# Scaling of bound levels in power-law and logarithmic potentials

## The problem and my conventions

I want to know how the bound levels of a particle respond when I change its mass or the strength of the potential, without solving for the levels first. The case I have in mind is an electron held by a positively charged dislocation line in GaN. I model the line as straight, uniform and unscreened, with one elementary charge $e$ per length $b$, in an isotropic medium of relative permittivity $\varepsilon_r$. Gauss's law gives the radial field $e/(2\pi\varepsilon_0\varepsilon_r b\,r)$ at distance $r$ from the line. The electron's potential energy is therefore

$$V(r)=g\ln\frac{r}{r_0},\qquad g=\frac{e^2}{2\pi\varepsilon_0\varepsilon_r b},$$

where $r_0$ is the radius at which I set $V=0$. Motion along the line separates off as a plane wave. I set its wave number to zero, and a two-dimensional problem remains.

I treat this potential together with the powers $V=g\,r^s$, in $d=1,2,3$ dimensions. My premises are:

- $gs>0$, so that the force points inward;
- $s>-2$ for $d=2,3$, and $s>-1$ for $d=1$;
- $g>0$ for the logarithm.

In one dimension $r=|x|$, with $l=0$ for even and $l=1$ for odd states. I write $\kappa=\hbar^2/m$, because mass and $\hbar$ enter the Hamiltonian through this combination.

**One radial equation for all three dimensions.** The radial function $R$ obeys

$$-\frac{\kappa}{2}\left[R''+\frac{d-1}{r}R'-\frac{l(l+d-2)}{r^2}R\right]+VR=ER .$$

I put $R=r^{1-d/2}F$. The first-derivative term becomes $F'/r$, and the inverse-square terms combine into one:

$$-\frac{\kappa}{2}DF+VF=EF,\qquad DF=F''+\frac{F'}{r}-\frac{\mu^2}{r^2}F,\qquad \mu=l+\frac d2-1 .$$

The norm is $\int_0^\infty F^2\,r\,dr=1$, and $\langle\cdot\rangle$ denotes an average with weight $F^2r$. For the line charge $d=2$ and $\mu=l$, where $l$ is the modulus of the angular momentum in units of $\hbar$.

Near the origin I take the solution $F=c\,r^{\mu}(1+\eta)$ with $c\neq0$. Here $\eta$ and $r\eta'$ vanish like $r^\sigma$, with $\sigma=\min(2,s+2)$. For the logarithm they vanish like $r^2\ln r$. My premises on $s$ guarantee $2\mu+\sigma>0$: for $\mu\ge0$ this needs $s>-2$, and for the even states in one dimension, where $\mu=-1/2$, it needs $s>-1$. At large $r$ a bound $F$ decays exponentially or faster. I number the levels of each $l$ by $n$, the count of zeros of $F$ at $r>0$.

## What I am going to show

For the powers,

$$\boxed{E_{nl}=\epsilon_{nl}\left(\frac{\hbar^2}{m}\right)^{s/(s+2)}|g|^{2/(s+2)}}$$

and for the logarithm,

$$\boxed{E_{nl}=g\,\epsilon_{nl}+\frac g2\ln\frac{\hbar^2}{m\,g\,r_0^2}}$$

The pure numbers $\epsilon_{nl}$ depend on $d$ and on the shape of the potential, but not on $m$, $g$ or $r_0$. In the logarithmic case the spacings are proportional to $g$ and free of the mass. A change of mass from $m_1$ to $m_2$ moves every level by $-(g/2)\ln(m_2/m_1)$. The levels themselves are not proportional to $g$, because of the term $-(g/2)\ln g$.

## Route 1: change the unit of length

**Powers.** Let $a$ be a length that I choose later. I set $r=ax$ and $F(r)=f(x)/a$. This keeps the norm, since $\int F^2r\,dr=\int f^2x\,dx$. Each term of $D$ carries two inverse lengths, so

$$-\frac{\kappa}{2a^2}D_xf+g\,a^s x^s f=Ef .$$

I now choose $a$ so that both terms have the same energy prefactor:

$$\frac{\kappa}{a^2}=|g|\,a^s\quad\Longrightarrow\quad a=\left(\frac{\kappa}{|g|}\right)^{1/(s+2)} .$$

The root exists because $s+2>0$. Dividing by $\kappa/a^2$ leaves an equation without parameters other than $s$ and $\mu$:

$$-\tfrac12D_xf+\operatorname{sgn}(g)\,x^sf=\epsilon f,\qquad \epsilon=\frac{E}{\kappa/a^2}.$$

The energy unit is

$$\frac{\kappa}{a^2}=\kappa\left(\frac{|g|}{\kappa}\right)^{2/(s+2)}=\kappa^{\,s/(s+2)}\,|g|^{2/(s+2)} ,$$

which is the first boxed law. The substitution can be inverted, so no level is lost or added. It also keeps the number of zeros and the behaviour $r^\mu$ at the origin, so $E_{nl}$ belongs to the $\epsilon_{nl}$ with the same labels.

**Logarithm.** The same substitution splits the potential into a shape and a constant:

$$g\ln\frac{r}{r_0}=g\ln x+g\ln\frac{a}{r_0}.$$

Now I need $\kappa/a^2=g$, which gives $a=\sqrt{\kappa/g}$. Division by $g$ yields

$$-\tfrac12D_xf+\ln x\,f=\epsilon f,\qquad \epsilon=\frac Eg-\ln\frac a{r_0}.$$

Solving for $E$ and inserting $a$,

$$E=g\,\epsilon+g\ln\frac{a}{r_0}=g\,\epsilon+\frac g2\ln\frac{\kappa}{g\,r_0^2},$$

the second boxed law. I see here why the mass drops out of the spacings: it sets the size $a$ of the orbit, and a change of size adds a constant to a logarithm.

## Route 2: differential equations for the levels

This time I leave the length alone. I regard $E$ as a function of the parameters, find its slopes, and integrate them. Two identities supply the slopes.

**Slope identity.** Let $\lambda$ be $\kappa$, $g$ or $r_0$, and let a subscript $\lambda$ mean the derivative. With $H=-\tfrac\kappa2D+V$, differentiating $(H-E)F=0$ gives

$$(H-E)F_\lambda=(E_\lambda-H_\lambda)F .$$

I multiply by $rF$ and integrate. Since $(H-E)F=0$, I may subtract $rF_\lambda(H-E)F$ on the left, and the integrand becomes a total derivative:

$$-\frac\kappa2\Big[r\,(FF_\lambda'-F_\lambda F')\Big]_0^\infty=E_\lambda-\langle H_\lambda\rangle .$$

The upper limit gives zero by the decay of $F$ and $F_\lambda$. At the lower limit I write the bracket as $rF^2(F_\lambda/F)'$. The ratio $F_\lambda/F$ is a constant plus $\eta_\lambda/(1+\eta)$, so for the powers the bracket vanishes like $r^{2\mu+\sigma}$. For the logarithm it vanishes like $r^{2\mu+2}\ln r$. Hence $E_\lambda=\langle H_\lambda\rangle$, the Hellmann–Feynman theorem. With $\langle T\rangle=\langle-\tfrac\kappa2D\rangle$ it reads

$$\kappa\frac{\partial E}{\partial\kappa}=\langle T\rangle,\qquad g\frac{\partial E}{\partial g}=\langle V\rangle .$$

**Virial identity.** I multiply the radial equation by $-2r^2/\kappa$:

$$r(rF')'-\mu^2F+\frac{2}{\kappa}r^2(E-V)F=0 .$$

Then I multiply by $2F'$ and collect derivatives:

$$\frac{d}{dr}\Big[(rF')^2-\mu^2F^2\Big]+\frac2\kappa\,r^2(E-V)\frac{d(F^2)}{dr}=0 .$$

I integrate from $0$ to $\infty$. The first bracket factors into $(rF'-\mu F)(rF'+\mu F)$. Its first factor equals $c\,r^{\mu+1}\eta'$, so the product vanishes at the origin under the same condition $2\mu+\sigma>0$. So does $r^2(E-V)F^2$, the boundary term of the partial integration that follows:

$$0=\int_0^\infty r^2(E-V)\frac{d(F^2)}{dr}\,dr=-\int_0^\infty\big[2(E-V)-rV'\big]F^2\,r\,dr .$$

Since $E-\langle V\rangle=\langle T\rangle$, this is $2\langle T\rangle=\langle rV'\rangle$.

**Powers.** Here $rV'=sV$, so $2\langle T\rangle=s\langle V\rangle$. Together with $E=\langle T\rangle+\langle V\rangle$ I get

$$\langle T\rangle=\frac{s}{s+2}E,\qquad\langle V\rangle=\frac{2}{s+2}E .$$

Because $V$ has one sign, $\langle V\rangle\neq0$ and so $E\neq0$. I may divide by $E$, and the slope identity becomes

$$\frac{\partial\ln|E|}{\partial\ln\kappa}=\frac s{s+2},\qquad\frac{\partial\ln|E|}{\partial\ln|g|}=\frac2{s+2}.$$

Both slopes are constants. Integration gives $E=\epsilon\,\kappa^{s/(s+2)}|g|^{2/(s+2)}$, with $\epsilon$ a constant of integration for each level. Setting $\kappa=|g|=1$ identifies it with the eigenvalue $\epsilon_{nl}$ of Route 1.

**Logarithm.** Here $rV'=g$, so every level has the same mean kinetic energy, $\langle T\rangle=g/2$. The slopes are

$$\kappa\frac{\partial E}{\partial\kappa}=\frac g2,\qquad g\frac{\partial E}{\partial g}=E-\frac g2,\qquad r_0\frac{\partial E}{\partial r_0}=-g .$$

The first and third integrate to $E=\tfrac g2\ln(\kappa/r_0^2)+w(g)$. I insert this into the second. The logarithm cancels, and

$$g\,w'-w=-\frac g2\quad\Longrightarrow\quad\frac{d}{dg}\frac wg=-\frac1{2g}\quad\Longrightarrow\quad w=g\,\epsilon-\frac g2\ln g .$$

The sum is the second boxed law. In this route the mass drops out of the spacings because all levels share one slope in $\ln\kappa$.

## What each route assumes

**Common to both.**

- The Hamiltonian is non-relativistic, with one isotropic mass that does not depend on position or energy.
- The potential is a single power or a single logarithm over the whole range $0<r<\infty$. A core radius or a screening length would be a second length. Rescaling would move it, and $\epsilon$ would then depend on its ratio to $a$.
- The solution at the origin is the one that starts as $r^\mu$. This condition brings in no length of its own.

**Route 1** asks in addition that the kinetic energy and the potential respond to $r=ax$ by a factor or by an added constant. It needs no derivative with respect to a parameter, and it treats the whole spectrum at once.

**Route 2** asks in addition that $E$ and $F$ be differentiable in $\kappa$, $g$ and $r_0$, and that the boundary terms vanish, which I checked above. It follows one level at a time along a path of parameters. Levels of the same $l$ cannot cross on the way: at equal $E$, two solutions that start as $r^\mu$ and have the same $l$ are proportional. In return it yields the mean kinetic and potential energies, which Route 1 did not use.

## Two exact cases as a check

For $s=-1$ I try $F=r^\mu e^{-\beta r}$. The radial equation holds for $\beta=|g|/[\kappa(\mu+\tfrac12)]$ and

$$E=-\frac{g^2}{2\kappa(\mu+\frac12)^2},$$

where $\mu\ge0$ as the premises demand. For $s=2$ I try $F=r^\mu e^{-\beta r^2/2}$. It works with $\beta=\sqrt{2g/\kappa}$ and

$$E=(\mu+1)\sqrt{2\kappa g}.$$

Both agree with the exponents of the boxed law:

| $s$ | power of $m$ in $E$ | power of $\lvert g\rvert$ in $E$ |
|---|---|---|
| $-1$ | $1$ | $2$ |
| $1$ | $-1/3$ | $2/3$ |
| $2$ | $-1/2$ | $1/2$ |

A heavier particle lies lower in every row. For $s=-1$ the energy is negative and grows in magnitude. For $s>0$ it is positive and shrinks. Route 2 gives the common reason: $\partial E/\partial\kappa=\langle T\rangle/\kappa$, and $\langle T\rangle=\tfrac12\langle rV'\rangle$ is positive for an inward force.

## Numbers for the charged line

**The scales.** I use $\varepsilon_r=10.4$, the compiled static value for GaN along $c$ at 300 K (Ioffe Institute), and assume it for all directions. I also assume an effective mass of 0.2 free-electron masses and a charge spacing $b=2$ nm. The results below belong to this model. The strength and the length scale are

$$g=138\ \text{meV},\qquad a=\sqrt{\frac{\hbar^2}{mg}}=1.66\ \text{nm}.$$

I place the zero of $V$ at $r_0=10$ nm.

**The pure numbers.** I need $\epsilon_{nl}$ of $-\tfrac12D_x+\ln x$ with $\mu=l$. I expand $f$ in 18 functions $x^le^{-\alpha_ix^2}$, with $\alpha_i=0.01\times2^i$ and $i$ counted from zero. Let $p=\alpha_i+\alpha_j$. The substitution $t=px^2$ turns every integral into a gamma function or its derivative. For normalised functions the overlap, kinetic and logarithmic matrix elements are

$$S_{ij}=\left(\frac{2\sqrt{\alpha_i\alpha_j}}{p}\right)^{l+1},\quad T_{ij}=\frac{2(l+1)\alpha_i\alpha_j}{p}S_{ij},\quad L_{ij}=\frac{\psi(l+1)-\ln p}{2}S_{ij},$$

where $\psi$ is the digamma function. The eigenvalues of $(T+L)v=\epsilon Sv$ are Ritz values, upper bounds to the levels. They enter the second boxed law, and I list the result for the assumed mass and for twice that mass:

| $(n,l)$ | $\epsilon_{nl}$ | $E$ at $m$ (meV) | $E$ at $2m$ (meV) |
|---|---|---|---|
| $(0,0)$ | 0.1799 | -223.8 | -271.8 |
| $(0,1)$ | 1.040 | -104.8 | -152.8 |
| $(1,0)$ | 1.315 | -66.7 | -114.7 |

**Mass.** Doubling it moves each level by $-(g/2)\ln2=-48.0$ meV. The spacing between $(0,0)$ and $(0,1)$ stays at 119.0 meV. As a check I also diagonalised the Hamiltonian at $2m$ in nanometres and electronvolts, without rescaling. Its lowest level is -271.8 meV, in agreement with the table.

The effective mass varies along the logarithmic axis of the figure, which shows the three levels at fixed $b=2$ nm, $\varepsilon_r=10.4$ and $r_0=10$ nm. The levels fall along parallel straight lines, so their spacings are the same at every mass. The vertical lines mark the two masses of the table.

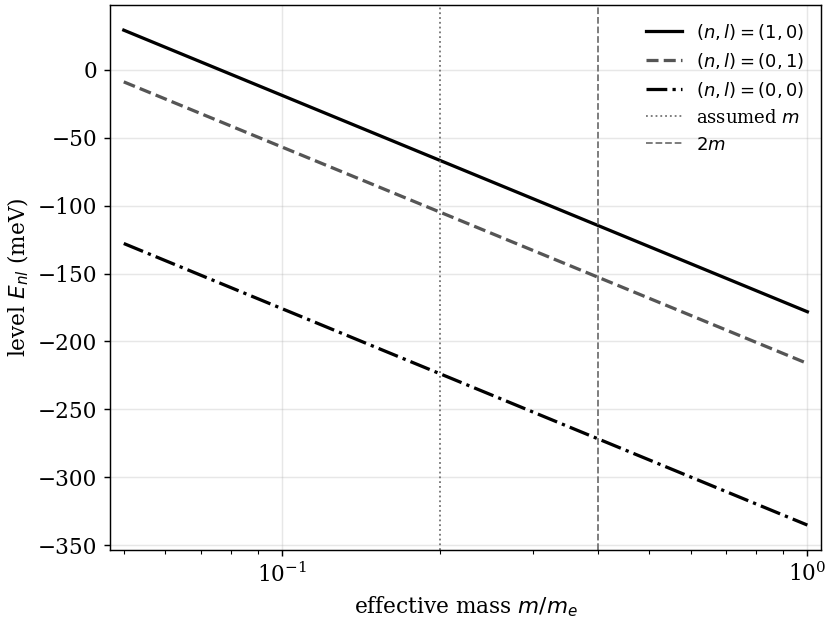

**Charge.** Doubling the line charge doubles $g$, and this spacing becomes 238.1 meV.

**Reading the line charge from a spacing.** Since the mass is absent from

$$\Delta=E_{01}-E_{00}=g(\epsilon_{01}-\epsilon_{00}),$$

I can solve for the charge spacing without knowing it:

$$b=\frac{e^2(\epsilon_{01}-\epsilon_{00})}{2\pi\varepsilon_0\varepsilon_r\Delta}.$$

A made-up reading of $\Delta=100$ meV gives $b=2.38$ nm in this model. One level measured from the known zero at $r_0$ then fixes the mass, through the logarithm in the second boxed law.